Stochastic heating in an exponential skin layer

Student: I want to know how electrons can take power from an inductive field without colliding with anything. An oscillating force pushes an electron one way and then the other, so why does the work not cancel?

Lecturer: It cancels for an electron that stays in a uniform field and makes no collisions. Here the electron passes through a layer in which the field varies with depth. Let me state the premises first.

(1) The plasma fills z > 0 with uniform electron density n, and a flat wall lies at z = 0.
(2) The field is tangential to the wall: E_y(z,t) = E0 exp(−z/δ) cos(ωt), with E0 the peak value at the wall and δ the decay length.
(3) The electron has charge −e, with e > 0, and mass m. It meets no collision while it crosses the layer.
(4) The wall sheath is thin compared with δ and reflects the electron specularly at z = 0. It reverses the normal velocity and leaves the tangential velocity unchanged.
(5) Electrons arrive from the bulk with a Maxwellian distribution of temperature T_e, written as an energy, and with no correlation between their velocity and the phase of the field.

For now I keep the electric force alone. I will justify dropping the magnetic force at the end of the derivation.

Student: Then the normal motion is free apart from the reflection?

Lecturer: Yes. Let v > 0 be the normal speed and t0 the moment of reflection. The depth is z(t) = v|t − t0|. The tangential velocity changes by

Δv_y = −(e E0/m) ∫ exp(−v|t − t0|/δ) cos(ωt) dt, with t from −∞ to ∞.

Put s = t − t0 and expand the cosine:

cos(ωt) = cos(ωt0) cos(ωs) − sin(ωt0) sin(ωs).

The exponential is even in s, so the sine part integrates to zero. The cosine part gives twice the integral over s > 0:

2 ∫₀^∞ exp(−vs/δ) cos(ωs) ds = 2 (v/δ)/[(v/δ)² + ω²] = 2vδ/(v² + ω²δ²).

Hence

Δv_y = −A(v) cos(ωt0), A(v) = (e E0/m) · 2vδ/(v² + ω²δ²).

Student: Did you assume that the kick is small?

Lecturer: No. The electric force depends on z and t, not on y or v_y. Since z(t) is known beforehand, the integral gives the kick for any amplitude within these premises.

Student: A slow electron spends more time in the field. Why does it not receive the largest kick?

Lecturer: Because the field reverses while the electron is inside. Use v² + ω²δ² ≥ 2vωδ, which is (v − ωδ)² ≥ 0 rearranged. It gives A(v) ≤ e E0/(mω), with equality at v = ωδ. For v much below ωδ, the formula gives A proportional to v. For v much above ωδ, A is proportional to 1/v, since the electron sees a nearly constant field for a time that shrinks as 1/v.

Student: The kick can have either sign. Half of the electrons should lose what the other half gain.

Lecturer: That holds for the part of the energy change that is linear in the kick. Write out the whole change for an electron arriving with tangential velocity v_y:

ΔW = (m/2)[(v_y + Δv_y)² − v_y²] = m v_y Δv_y + (m/2)(Δv_y)².

By premise (5), all values of the phase ωt0 are equally likely at given v_y and v. The mean of cos(ωt0) is 0, which removes the first term. The mean of cos²(ωt0) is 1/2, so the second term stays:

⟨ΔW⟩ = m A²/4 = (e²E0²δ²/m) · v²/(v² + ω²δ²)².

This is positive for every v > 0. The velocity change has zero mean, but its square does not.

Student: So I average this over the Maxwellian distribution and multiply by the density?

Lecturer: You want power per unit wall area, so each speed must be weighted by its arrival rate. Fast electrons arrive more often than slow ones of the same density. The distribution of the normal velocity is

f(v) = [n/(√π v_th)] exp(−v²/v_th²), v_th = √(2T_e/m),

normalized to n over both directions of motion. The rate of arrival per unit area in the interval dv is v f(v) dv, for v > 0. Its integral is n v̄/4, where v̄ = √(8T_e/(πm)) = 2v_th/√π is the mean speed in three dimensions.

The stochastic power per unit area is therefore

S = ∫₀^∞ v f(v) ⟨ΔW⟩ dv
= (n e²E0²δ²/m) · [1/(√π v_th)] ∫₀^∞ v³ exp(−v²/v_th²)/(v² + ω²δ²)² dv.

Student: If I set ω = 0 in that integrand, it behaves as 1/v near v = 0, and the integral diverges.

Lecturer: Correct. At ω = 0 the slow electrons would receive kicks proportional to 1/v. With ω > 0 the integrand falls as v³ below v = ωδ, and the integral converges. We shall find the trace of that divergence as a logarithm.

Now make the integral dimensionless. Define

u = v²/v_th², a = ω²δ²/v_th².

Then v dv = (v_th²/2) du, and v³ dv = (v_th⁴/2) u du. The denominator is v_th⁴(u + a)². The powers of v_th cancel, and

∫₀^∞ v³ exp(−v²/v_th²)/(v² + ω²δ²)² dv = J(a)/2, J(a) = ∫₀^∞ u exp(−u)/(u + a)² du.

For the factor in front, v_th = √π v̄/2 gives 1/(√π v_th) = 2/(π v̄). Thus

S = n e²E0²δ² I(a)/(m v̄), I(a) = J(a)/π.

The same substitution turns the parameter into a = 4ω²δ²/(π v̄²).

Student: What remains is J. Can it be written with a known function?

Lecturer: With the exponential integral, defined for a > 0 by

E1(a) = ∫_a^∞ exp(−q)/q dq.

Write u = (u + a) − a in the numerator:

J = ∫₀^∞ exp(−u)/(u + a) du − a ∫₀^∞ exp(−u)/(u + a)² du.

In the first integral set q = u + a. It becomes exp(a) E1(a). Integrate the second by parts, using that −1/(u + a) is an antiderivative of 1/(u + a)²:

∫₀^∞ exp(−u)/(u + a)² du = 1/a − ∫₀^∞ exp(−u)/(u + a) du = 1/a − exp(a) E1(a).

Combining them,

J(a) = exp(a) E1(a) − 1 + a exp(a) E1(a) = (1 + a) exp(a) E1(a) − 1,

and so

I(a) = [(1 + a) exp(a) E1(a) − 1]/π.

Student: And the logarithm?

Lecturer: For a → 0, E1(a) approaches −ln a − γ, where γ is Euler's constant. So J approaches −ln a − γ − 1, which grows without bound as a → 0. That is the divergence you found at ω = 0.

At the other end, u/(u + a)² < u/a² for u > 0, and ∫₀^∞ u exp(−u) du = 1. This gives 0 < J < 1/a². For large a the heating integral vanishes at least as fast as 1/a².

The heating integral I(a) is plotted against a on a logarithmic axis, together with its small-a form (−ln a − γ − 1)/π. Toward small a the two curves merge into a straight line, the trace of the divergence. Toward large a the full integral stays positive and falls to zero, whereas the logarithmic form turns negative beyond a = 0.207.

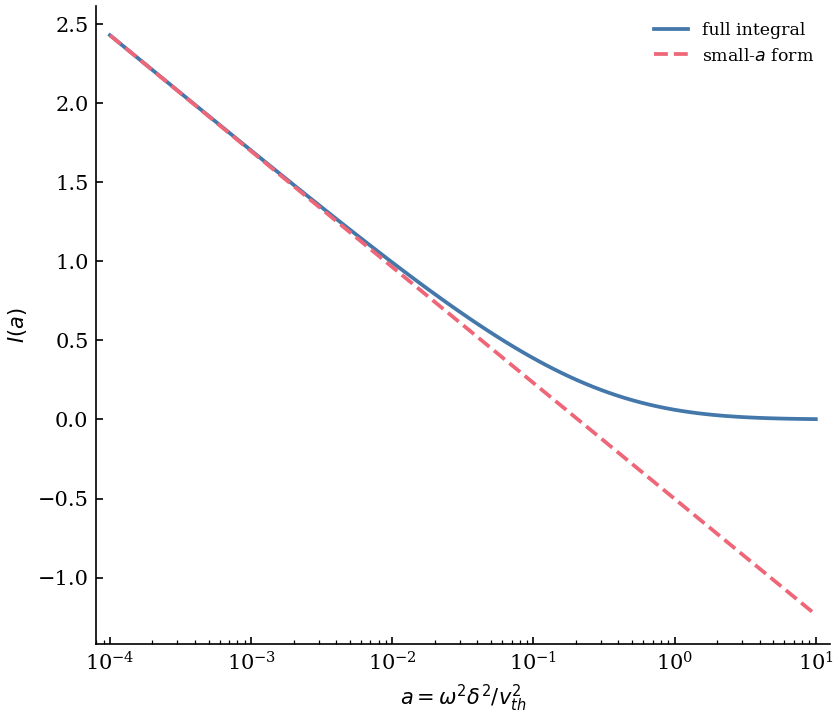

Student: I still object to the missing magnetic force. A tangential electric field that varies with z comes with an oscillating magnetic field, by Faraday's law. That force acts on the electron too.

Lecturer: It does, and it can change the kick of an individual electron. We need the mean power to order E0². Let V be the full velocity vector, f0 the Maxwellian in all three components, and f1 the part of the distribution linear in the fields. Without collisions,

∂f1/∂t + V·∇f1 = (e/m)(E + V×B)·∂f0/∂V.

Since f0 depends on |V| alone, ∂f0/∂V is parallel to V. But V×B is perpendicular to V, so the magnetic term is zero. Specular reflection gives the same boundary condition on f1 in both cases. The linear current is therefore the same with or without B.

Student: Why does equal current mean equal S?

Lecturer: The time-averaged work of the electric field per unit area is the integral of ⟨J_y E_y⟩ over z, where J_y is the current density. To order E0² it needs the linear current and nothing more. Neither the magnetic force nor the static reflecting wall does work. In the periodic state, the energy carried away by the electrons therefore equals this electric work. Our S, which is proportional to E0², is thus the mean power to that order with the magnetic force included.

Student: Where does a collision frequency come in, if there are no collisions?

Lecturer: By definition of an equivalent. We ask which collision frequency ν in a local, Ohmic model would absorb the same power at the same n, E0, δ and ω. In that model the mean electron velocity w along y obeys

dw/dt + νw = −(e E_a/m) cos(ωt), E_a = E0 exp(−z/δ).

Its periodic solution is

w = −(e E_a/m)(ν cos ωt + ω sin ωt)/(ν² + ω²).

To check it, insert it on the left. The sine terms −νω and +νω cancel, and the cosine terms add up to ν² + ω², which cancels the denominator.

The power per unit volume is the time average of −e n w E_a cos(ωt). The product of sine and cosine averages to zero, and cos² averages to 1/2:

P = (n e²E_a²/m) · ν/[2(ν² + ω²)].

Integrate over depth. The square of the field decays as exp(−2z/δ), whose integral is δ/2:

S_ohm = (n e²E0²δ/m) · ν/[4(ν² + ω²)].

Setting S_ohm = S at ν = ν_stoc and cancelling n e²E0²δ/m leaves

ν_stoc/(ν_stoc² + ω²) = 4δ I(a)/v̄.

Student: That is a quadratic equation. It has two roots, or none.

Lecturer: So the power balance needs a further convention. Let x = ν_stoc/ω and κ = 4ωδ I(a)/v̄. Then

x/(1 + x²) = κ, or κx² − x + κ = 0.

Real roots require κ ≤ 1/2. Their product is 1, so for κ < 1/2 one lies below ω and the other above it. I take the lower one:

ν_stoc = ω · 2κ/[1 + √(1 − 4κ²)].

This is the form [1 − √(1 − 4κ²)]/(2κ), multiplied above and below by 1 + √(1 − 4κ²).

Student: Why the lower one? Both give the right power.

Lecturer: Consider large a at fixed ω. From a = 4ω²δ²/(πv̄²) we have ωδ/v̄ = √(πa)/2, so κ = 2√(a/π) J(a). With J < 1/a², κ is less than 2/(√π a^(3/2)) and tends to zero. The lower root then tends to zero, whereas the upper one tends to infinity. I choose the root for which a vanishing κ means a vanishing collision frequency. This is a convention for ν_stoc; the power S does not depend on it.

Student: Let us put in numbers for an oxygen discharge.

Lecturer: Take oxygen at 2 mTorr, a drive frequency of 13.56 MHz, δ = 1.7 cm and an electron temperature of 4 eV. The angular frequency is ω = 8.52 × 10⁷ s⁻¹. The two speeds are v_th = 1.19 × 10⁶ m/s and v̄ = 1.34 × 10⁶ m/s, and ωδ = 1.45 × 10⁶ m/s. Then

a = 1.49, E1(a) = 0.101, I(a) = 0.0387.

Student: Is the root real here?

Lecturer: κ = 0.167, which is below 1/2. The lower root gives ν_stoc/ω = 0.172, hence

ν_stoc = 1.47 × 10⁷ s⁻¹.

The discarded root would be 4.94 × 10⁸ s⁻¹.

Student: And the power itself?

Lecturer: That needs a density and a field. For a model discharge I assume n = 10¹¹ cm⁻³ and E0 = 1 V/cm. The stochastic formula gives S = 235 W/m². The Ohmic formula with ν_stoc inserted gives 235 W/m², as the definition demands.

Student: The gas pressure has not entered yet.

Lecturer: It enters through premise (3). Assume a gas temperature of 300 K and, for a model gas, a constant momentum-transfer cross section σ = 10⁻¹⁵ cm². The ideal-gas density is n_g = 6.44 × 10¹³ cm⁻³, and the mean free path 1/(n_g σ) is 15.5 cm. An electron moving along the normal to depth δ and back travels 2δ = 3.40 cm. In this model the fraction of such electrons that complete the path without a collision is exp(−2δ n_g σ) = 0.80.

Student: Then which mechanism has the larger frequency?

Lecturer: Defining the model's collision frequency as ν_m = n_g σ v̄ gives 8.62 × 10⁶ s⁻¹. The ratio ν_stoc/ν_m is 1.70. With these assumed gas parameters, the equivalent frequency of the stochastic heating exceeds that of the collisions.